We examined how the step-edge (Ehrlich–Schwoebel) barrier selects the first undulations on a nominally flat growing surface, using a one-dimensional linear continuum model with rough parameters for Ag(111) at 300 K. An undulation of wavenumber $q=2\pi/\lambda$ grows at the rate $\omega=\nu q^2-Kq^4$, where $\nu$ measures the uphill adatom current and $K$ the surface smoothing. In Fig. 1a, each horizontal $\nu$ line meets the solid curve at marginal stability and the dashed curve at the fastest-growing wavelength, $\lambda_*$.

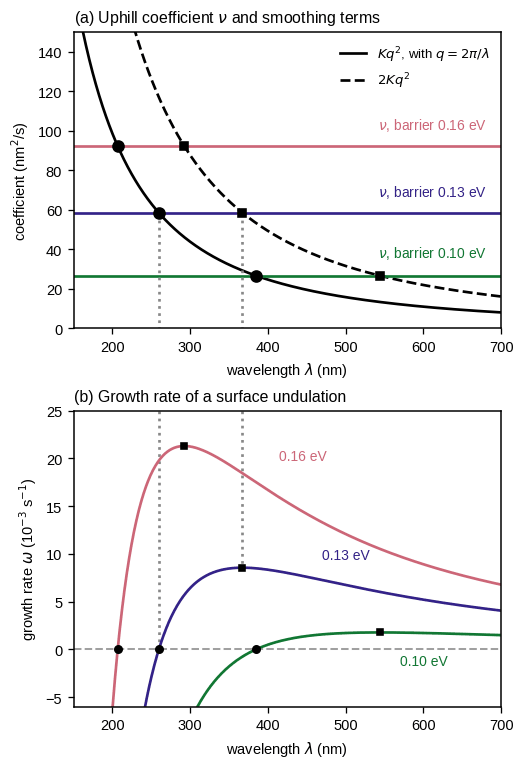

**Figure 1. Wavelength selection by the step-edge barrier.** (a) Uphill coefficient $\nu$ for three barriers (horizontal lines), with $Kq^2$ (solid) and $2Kq^2$ (dashed). (b) Corresponding growth rates; negative values mean decay. Circles mark marginal stability, squares the fastest growth; dotted lines connect the panels for 0.13 eV. Deposition rate $R=0.1$ layers/s, step spacing $\ell=50$ nm and $K=10^5$ nm$^4$/s are chosen values, held fixed. Attempt rates at edge and terrace are taken as equal.

The squares in Fig. 1b obey a steep scaling law. From the green to the salmon maximum, $\lambda_*$ shortens from about 540 to 290 nm, a factor of 1.86. Since $\lambda_*=2\pi\sqrt{2K/\nu}$ and the maximum rate is $\nu^2/(4K)$, varying $\nu$ alone gives $\omega_{\max}\propto\lambda_*^{-4}$. The predicted rate ratio is therefore $1.86^4\approx12$, which the heights of the two squares confirm. The exponent depends on what is varied: changing $K$ at fixed $\nu$ gives $\omega_{\max}\propto\lambda_*^{-2}$, and the same shortening would speed up growth only 3.5-fold.

The construction also shows how far a higher barrier can carry this trend. The three $\nu$ lines are almost evenly spaced, although each 0.03 eV increment more than triples the attachment length $d$, which measures the difficulty of descending a step. The reason is that $d$ enters through a saturating fraction,

$$\nu=\frac{R\ell^2}{2}\,\frac{d}{\ell+d}.$$

Once $d\gg\ell$, nearly every adatom already attaches to the ascending step, and $\nu$ approaches $R\ell^2/2=125$ nm$^2$/s. A horizontal line drawn at this height in Fig. 1a treats the new case: its intersection with the dashed curve gives $\lambda_*\approx250$ nm, the shortest selected wavelength that any barrier can produce at this spacing and smoothing. The corresponding maximum is higher than the salmon one by $(125/92)^2\approx1.8$, or about $0.039$ s$^{-1}$, beyond the top of Fig. 1b. Selecting a still shorter wavelength requires a larger $R\ell^2$ or a smaller $K$.